# Concentration scaling of accelerated chemical-filter life tests

A carbon filter removes solvent vapour from the air near a resist coater. Its life is measured at a high concentration $C_\mathrm{test}$ and is wanted at a low concentration $C_\mathrm{use}$. By what factor does the life change, and how does the answer respond when one condition is altered? Each change is treated twice: by reasoning for the sign, then by calculation for the size.

## Premises and conventions

1. The bed has depth $L$, void fraction $\varepsilon$ and carbon mass per bed volume $\rho$. It starts clean.
2. Air crosses it in plug flow, without axial dispersion, at uniform temperature. The superficial velocity $u$ (volume flow per face area) is constant.
3. A single vapour adsorbs. It is dilute, so its removal leaves $u$ unchanged. Its concentration $C$ is mass per gas volume. The inlet value $C_0$ is constant from time $t=0$.
4. The loading $q$ (adsorbed mass per carbon mass) is in local equilibrium with the gas.
5. The isotherm has the Freundlich form, with constants $k_F$ and $n$:

$$q=k_F C^{\,n},\qquad 0<n<1. \tag{1}$$

The life $t_s$ is the time at which vapour reaches the outlet. Its values at $C_0=C_\mathrm{test}$ and $C_0=C_\mathrm{use}$ are $t_\mathrm{test}$ and $t_\mathrm{use}$. Changes 1 to 4 keep all five premises. Changes 5 to 7 each replace one.

## Life of the bed

With $z$ measured from the inlet, conservation of vapour reads

$$\varepsilon\frac{\partial C}{\partial t}+\rho\frac{\partial q}{\partial t}+u\frac{\partial C}{\partial z}=0. \tag{2}$$

Insert $q=q(C)$. In a smooth profile, a level $C$ then travels at

$$v(C)=\frac{u}{\varepsilon+\rho\,q'(C)},\qquad q'(C)=nk_FC^{\,n-1}.$$

For $n<1$ the slope $q'$ falls as $C$ rises, so $v$ rises with $C$. High levels behind catch up with low levels ahead. The step applied at the inlet therefore stays a step: a sharp front, with saturated carbon behind and clean carbon ahead.

Let a step of heights $\Delta C$ and $\Delta q$ move at speed $w$. In a time $dt$ the net inflow per face area, $u\,\Delta C\,dt$, fills a slice of thickness $w\,dt$. Hence

$$w=\frac{u\,\Delta C}{\varepsilon\,\Delta C+\rho\,\Delta q}. \tag{3}$$

For the clean bed, $\Delta C=C_0$ and $\Delta q=q_0=q(C_0)$. The front arrives at the outlet at

$$\frac{L}{w}=\frac{\rho Lq_0}{uC_0}\,(1+\delta),\qquad \delta=\frac{\varepsilon C_0}{\rho q_0}.$$

The gas holdup $\delta$ is the vapour in the voids divided by the vapour on the carbon. It is evaluated below for the reference case and dropped from here on:

$$t_s=\frac{\rho Lq_0}{uC_0}=\frac{\rho Lk_F}{u}\,C_0^{\,n-1}. \tag{4}$$

Read (4) as **capacity over supply**. The capacity per face area is $\rho Lq_0$. The supply per face area and time is $uC_0$. The sign of a response follows from asking what happens to each.

## Reference case

The vapour is propylene glycol methyl ether acetate (PGMEA), with a given molecular mass of 132.16 amu. The bed density, void fraction and isotherm are assumed parameters of a model carbon, so all lives below are the model's.

| Quantity | Value | Status |
|---|---|---|
| Depth $L$ | 25 mm | given |
| Velocity $u$ | 0.25 m/s | given |
| Temperature $T_0$ | 296 K | given |
| Pressure | 101325 Pa | given |
| $C_\mathrm{test}$ | 50 mg/m³ | given |
| $C_\mathrm{use}$ | 0.01 mg/m³ | given |
| Bed density $\rho$ | 400 kg/m³ | assumed |
| Void fraction $\varepsilon$ | 0.4 | assumed |
| Loading $q_\mathrm{test}$ at $C_\mathrm{test}$ | 0.2 kg/kg | assumed |
| Exponent $n$ | 0.4 | assumed |

The last two rows fix $k_F=q_\mathrm{test}/C_\mathrm{test}^{\,n}$. By the ideal-gas law the mole fractions are 9.19 ppm in the test and 1.84 ppb in service.

Equation (4) gives $t_\mathrm{test}$ = 44.4 h. The holdup $\delta$ is 2.5 × 10⁻⁷ in the test and 1.5 × 10⁻⁹ in service. Dropping it changes either life by less than one part in a million.

## Change 1: lower the concentration from test to service

**Reasoning.** Define the concentration ratio $S=C_\mathrm{test}/C_\mathrm{use}>1$. The supply falls by the factor $S$, which lengthens the life. The equilibrium loading falls too, which shortens it. Since $n<1$, the loading falls by less than the supply. The life rises, but by less than $S$.

**Calculation.** Apply (4) twice, with the same bed, velocity and temperature. The prefactor cancels and leaves the acceleration factor

$$\boxed{A\equiv\frac{t_\mathrm{use}}{t_\mathrm{test}}=\left(\frac{C_\mathrm{test}}{C_\mathrm{use}}\right)^{1-n}=S^{\,1-n}.} \tag{5}$$

The inverse-concentration extrapolation holds $C_0t_s$ constant and predicts $t_\mathrm{inv}=S\,t_\mathrm{test}$. Comparison with (5) gives

$$\frac{t_\mathrm{use}}{t_\mathrm{inv}}=S^{-n}=\frac{q_\mathrm{use}}{q_\mathrm{test}}<1. \tag{6}$$

The service life is shorter than the extrapolated one. The extrapolation credits the bed with its test capacity, and (6) is the fraction of that capacity available in service.

| $S$ | Loading (kg/kg) | Life from (5) (h) | $t_\mathrm{inv}$ over life |
|---|---|---|---|
| $1$ | 0.2 | 44.4 | 1 |
| $10$ | 0.0796 | 177 | 2.51 |
| $10^2$ | 0.0317 | 704 | 6.31 |
| $10^3$ | 0.0126 | 2800 | 15.8 |
| 5000 | 0.00663 | 7370 | 30.2 |

The last row is the reference case: $A$ = 166 and $t_\mathrm{use}$ = 307 days, against $t_\mathrm{inv}$ = 9260 days. A filter scheduled for replacement at $t_\mathrm{inv}$ breaks through after 3.31 % of that interval.

The local form of (5) is $\partial\ln t_s/\partial\ln C_0=-(1-n)$. Doubling the service concentration multiplies the life by $2^{n-1}$ = 0.660. The loss is 34.0 %, less than the one half predicted by the inverse rule.

## Change 2: alter the depth or the air flow

**Reasoning.** Depth enters the capacity and velocity enters the supply. At fixed $C_0$ neither alters the loading. A deeper bed lasts longer, and a faster flow exhausts it sooner.

**Calculation.** By (4), $t_s\propto L/u$. Doubling $L$ doubles the life, and doubling $u$ halves it. If the test uses a different depth and velocity with the same packing,

$$\frac{t_\mathrm{use}}{t_\mathrm{test}}=\frac{L_\mathrm{use}}{L_\mathrm{test}}\,\frac{u_\mathrm{test}}{u_\mathrm{use}}\,S^{\,1-n}. \tag{7}$$

Shortening a test with a thinner bed or a faster flow thus brings in a factor that is independent of $n$.

**Variant: fixed emission rate.** Let the coater release vapour at a fixed mass rate $G$, all of it carried to a filter of face area $a$. Then $C_0=G/(au)$. More air leaves the supply unchanged but dilutes the vapour, so the loading falls and the life should fall with it. From (4),

$$t_s=\frac{\rho Lk_F}{u}\left(\frac{G}{au}\right)^{n-1}\propto u^{-n}.$$

Doubling the flow multiplies the life by $2^{-n}$ = 0.758. A constant capacity would give no change.

## Change 3: alter the exponent, keeping the test result

**Reasoning.** Hold $q_\mathrm{test}$, and hence $t_\mathrm{test}$, fixed. On logarithmic axes the isotherm is a straight line of slope $n$ through the test point. A steeper line lies lower at $C_\mathrm{use}$. A larger $n$ therefore shortens the service life, and the effect grows with the distance $\ln S$ from the test point.

**Calculation.** From (5),

$$\frac{\partial\ln t_\mathrm{use}}{\partial n}=-\ln S,\qquad \frac{t_\mathrm{use}(n+\Delta n)}{t_\mathrm{use}(n)}=S^{-\Delta n}. \tag{8}$$

Here $\ln S$ = 8.52. Raising $n$ by 0.05 multiplies the life by 0.653, to 200 days. Lowering it by the same amount multiplies the life by 1.53, to 470 days. Both carbons give the same test life, so a test at one concentration cannot rank them for service.

As $n\to0$ the capacity becomes constant and $A\to S$: the inverse rule is recovered. As $n\to1$ capacity and supply fall together and $A\to1$.

**Variant: the exponent comes from a second test.** Let a test at $C_2<C_\mathrm{test}$ give the life $t_2$. Equation (4) yields

$$1-n=\frac{\ln(t_2/t_\mathrm{test})}{\ln(C_\mathrm{test}/C_2)}.$$

Substitution in (5) gives

$$t_\mathrm{use}=t_\mathrm{test}\left(\frac{t_2}{t_\mathrm{test}}\right)^{\Lambda},\qquad \Lambda=\frac{\ln S}{\ln(C_\mathrm{test}/C_2)}. \tag{9}$$

If $t_2$ is read too long by a fraction $\eta$, the inferred $n$ is too small. The predicted life is then too long by the factor $(1+\eta)^\Lambda$. For $\eta$ = 5 %:

| $C_2$ (mg/m³) | $t_2$ (h) | $\Lambda$ | Error in $t_\mathrm{use}$ (%) |
|---|---|---|---|
| 5 | 177 | 3.70 | 19.8 |
| 0.5 | 704 | 1.85 | 9.44 |

A lower second concentration reduces the error at the cost of a longer test.

## Change 4: warm the bed

Add a premise: $n$ is independent of temperature, and so is the positive adsorption energy

$$Q=-R\left(\frac{\partial\ln C}{\partial(1/T)}\right)_q,$$

where $R$ is the gas constant. Keep the mass concentration $C_0$ and the velocity $u$ fixed.

**Reasoning.** With $Q>0$, a warmer bed needs a higher concentration to hold the same loading. At fixed concentration it holds less. The supply is unchanged, so the life falls.

**Calculation.** Differentiate $\ln q=\ln k_F+n\ln C$ with respect to $1/T$ at fixed $q$. This gives $d\ln k_F/d(1/T)=nQ/R$. Integrate, and use $t_s\propto k_F$:

$$\frac{t_s(T)}{t_s(T_0)}=\exp\left[\frac{nQ}{R}\left(\frac1T-\frac1{T_0}\right)\right]. \tag{10}$$

The energy that governs the life is $nQ$, smaller than $Q$. With an assumed $Q$ = 60 kJ/mol, warming by 5 K multiplies the life by 0.850, to 261 days.

The factor (10) contains no concentration. If test and service are warmed alike, $A$ is unchanged. If the test stays at $T_0$, the factor multiplies (5).

## Change 5: make the isotherm linear at low concentration

Replace premise 5. Keep (1) above a crossover $C_H$, with $C_\mathrm{use}<C_H<C_\mathrm{test}$. Below it take the linear (Henry) law that joins on continuously:

$$q=k_FC_H^{\,n-1}\,C,\qquad C\le C_H.$$

**Reasoning.** Below $C_H$ this straight line is a chord of the Freundlich curve and lies under it. The service capacity is reduced and the test capacity is not. The service life falls.

**Calculation.** The slope $q'$ is still non-increasing, so the inlet step stays a step and $t_s=\rho Lq_0/(uC_0)$ holds. Below $C_H$ the ratio $q_0/C_0$ is constant, and further dilution adds no life. Therefore

$$A=\left(\frac{C_\mathrm{test}}{C_H}\right)^{1-n}, \tag{11}$$

which is (5) multiplied by $(C_\mathrm{use}/C_H)^{1-n}$. For an assumed $C_H$ = 0.1 mg/m³ this factor is 0.251, and the life is 77.1 days. Both second tests of Change 3 lie above $C_H$ and return the same $t_2$ as before. They cannot reveal this loss.

**Bounds.** For any concave, non-decreasing isotherm with $q(0)=0$, the same balance gives $A=S\,q_\mathrm{use}/q_\mathrm{test}$. Because $q$ is non-decreasing, $A\le S$. Because $q/C$ is non-increasing, $A\ge1$. Thus

$$t_\mathrm{test}\le t_\mathrm{use}\le t_\mathrm{inv}.$$

For this whole class of isotherms the inverse rule is an upper bound on the life.

The inverse rule is compared in the plot with the Freundlich life (4) and with the life for an isotherm that is linear below $C_H$ = 0.1 mg/m³, all for the reference bed with $n$ = 0.4. The three curves meet at the right edge, $C_\mathrm{test}$ = 50 mg/m³, but on dilution the inverse rule rises fastest, and the life with the linear isotherm levels off below $C_H$. At $C_\mathrm{use}$ they give 9260, 307 and 77.1 days, respectively.

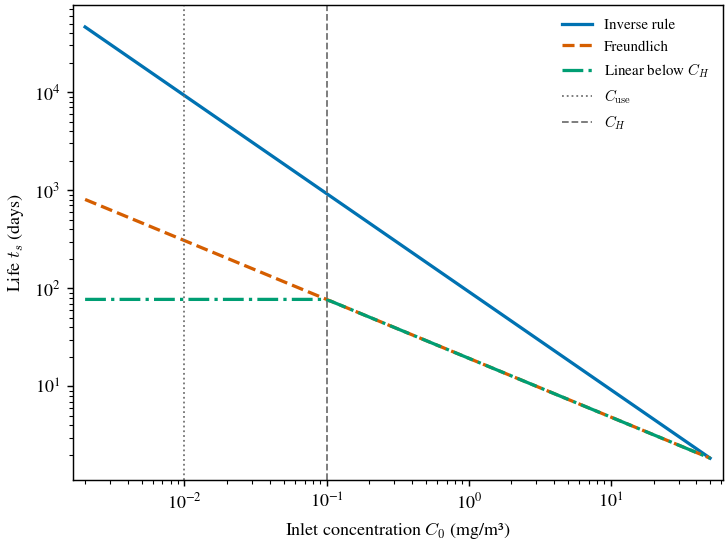

## Change 6: raise the concentration during service

Replace the constant inlet value of premise 3. At time $f\,t_\mathrm{use}$, with $0<f<1$, the concentration steps from $C_\mathrm{use}$ to $rC_\mathrm{use}$, with $r>1$.

**Reasoning.** The supply rises, so the life should fall. But the carbon already saturated at $C_\mathrm{use}$ is unsaturated at $rC_\mathrm{use}$ and takes up more. The increase travels through it as a second front. It can shorten the life if that front overtakes the first one inside the bed. A sufficiently late increase has no effect on the breakthrough time.

**Calculation.** Measure distance in units of $L$ and time in units of $t_\mathrm{use}$, so that the first front has speed 1. By (3) without holdup, the second front has speed

$$w_2=\frac{r-1}{r^n-1}>1.$$

It meets the first at the time and position $\theta$ given by $w_2(\theta-f)=\theta$:

$$\theta=\frac{f}{f_*},\qquad f_*=\frac{r-r^n}{r-1}.$$

For $f\ge f_*$ the first front reaches the outlet before it is overtaken, and the life stays $t_\mathrm{use}$. For $f<f_*$ the fronts merge. The merged front enters clean carbon at speed $r^{1-n}$ and arrives at $\theta+(1-\theta)r^{n-1}$. The life is

$$\frac{t_\mathrm{step}}{t_\mathrm{use}}=f+\frac{r^n-f}{r},\qquad f<f_*. \tag{12}$$

This agrees with the overall balance. In units of the original capacity, the supply $f+r(t_\mathrm{step}/t_\mathrm{use}-f)$ equals the new capacity $r^n$.

For $r$ = 4 and $f$ = 0.5, the threshold is $f_*$ = 0.753. The life is multiplied by 0.810 and becomes 249 days.

Treating the used part of the bed as inert would give $f+(1-f)r^{n-1}$ = 0.718 instead. The difference from (12), $f(r^n-1)/r$, is the extra capacity of the used part, $f(r^n-1)$, divided by the new supply $r$.

## Change 7: give the uptake a finite rate

Replace premise 4 by gas-film transfer,

$$\rho\frac{\partial q}{\partial t}=k\,[C-C_e(q)],\qquad C_e=(q/k_F)^{1/n}, \tag{13}$$

with a rate coefficient $k$ independent of concentration. Take as a further premise that the front has a constant pattern: $C$ and $q$ depend on $t-z/w$, over the whole time axis. Redefine the life as the time $t_b$ at which the outlet reaches a fraction $x_b$ of $C_0$.

**Reasoning.** The capacity is unchanged, but the front is spread about $t_s$. A small outlet fraction appears before $t_s$, so the life falls. The spread is set by the length $u/k$, which contains no concentration. The fractional loss should therefore be the same in test and service.

**Calculation.** Without holdup, (2) integrates from the clean side to $\rho q=(u/w)C$. Far behind the front, $C=C_0$ and $q=q_0$. Hence $w=L/t_s$ as before, and

$$\frac{q}{q_0}=\frac{C}{C_0}\equiv x.$$

Define the number of transfer units $N=kL/u$ and, at the outlet, the scaled time $\tau=N(t-t_s)/t_s$. With (4), equation (13) becomes

$$\frac{dx}{d\tau}=x-x^{1/n}.$$

Put $m=(1-n)/n$. Then $y=x^{-m}$ obeys $dy/d\tau=-m(y-1)$, so

$$\tau(x)=\tau_0-\frac1m\ln\left(x^{-m}-1\right). \tag{14}$$

The bed finally holds the same amount as with a sharp front. The vapour that escapes before $t_s$ therefore equals the vapour captured after it, which means $\int_0^1\tau\,dx=0$. Write $\ln(x^{-m}-1)=-m\ln x+\ln(1-x^m)$, expand the last logarithm and integrate term by term:

$$\tau_0=1-\frac1m\sum_{j=1}^{\infty}\frac{1}{j(jm+1)}=1-\frac{\psi(1+1/m)+\gamma}{m}.$$

Here $\psi$ is the digamma function and $\gamma$ is Euler's constant. The life is

$$t_b=t_s\left[1+\frac{\tau(x_b)}{N}\right], \tag{15}$$

provided the bracket is positive. The bracket depends on $n$, $N$ and $x_b$ and contains no $C_0$. **Equation (5) survives when test and service share $N$ and the outlet fraction $x_b$.**

An assumed $k$ = 300 s⁻¹ gives $N$ = 30. With $\tau_0$ = 0.494 and $x_b$ = 0.1, equation (14) gives $\tau(x_b)$ = −1.79. Both lives are multiplied by 0.940, and the service life becomes 289 days.

**Variant: the same absolute outlet limit.** End both runs at the concentration $x_bC_\mathrm{use}$. In the test this is the much smaller fraction $x_b/S$. The test then ends further out on the leading edge, so the ratio of lives should exceed (5). Indeed $\tau(x_b/S)$ = −10.3, and the bracket for the test is 0.656. The ratio of service life to test life is 1.43 times the value from (5). Applying (5) to this test underestimates the service life by that factor.

## The responses together

Each factor multiplies the reference service life of 307 days, with the parameter values used above.

| Change | Cause | Factor | Value |
|---|---|---|---|
| Concentration doubled | supply rises more than capacity | $2^{n-1}$ | 0.660 |
| Depth doubled | capacity rises | $2$ | 2 |
| Flow doubled, fixed concentration | supply rises | $1/2$ | 1/2 |
| Flow doubled, fixed emission | capacity falls | $2^{-n}$ | 0.758 |
| Exponent raised, fixed test life | service capacity falls | $S^{-\Delta n}$ | 0.653 |
| Bed warmed | capacity falls | equation (10) | 0.850 |
| Linear isotherm below $C_H$ | service capacity falls | $(C_\mathrm{use}/C_H)^{1-n}$ | 0.251 |
| Concentration stepped up in service | second front overtakes the first | $f+(r^n-f)/r$ | 0.810 |
| Finite transfer rate | front spreads | $1+\tau(x_b)/N$ | 0.940 |

For the Freundlich isotherm (1), under the premises of Changes 4 and 7, depth, velocity, temperature and film transfer multiply the life by factors that contain no concentration. They cancel from the acceleration factor when test and service share them and end at the same outlet fraction. For a constant feed, what remains is $A=S\,q_\mathrm{use}/q_\mathrm{test}=S^{1-n}$.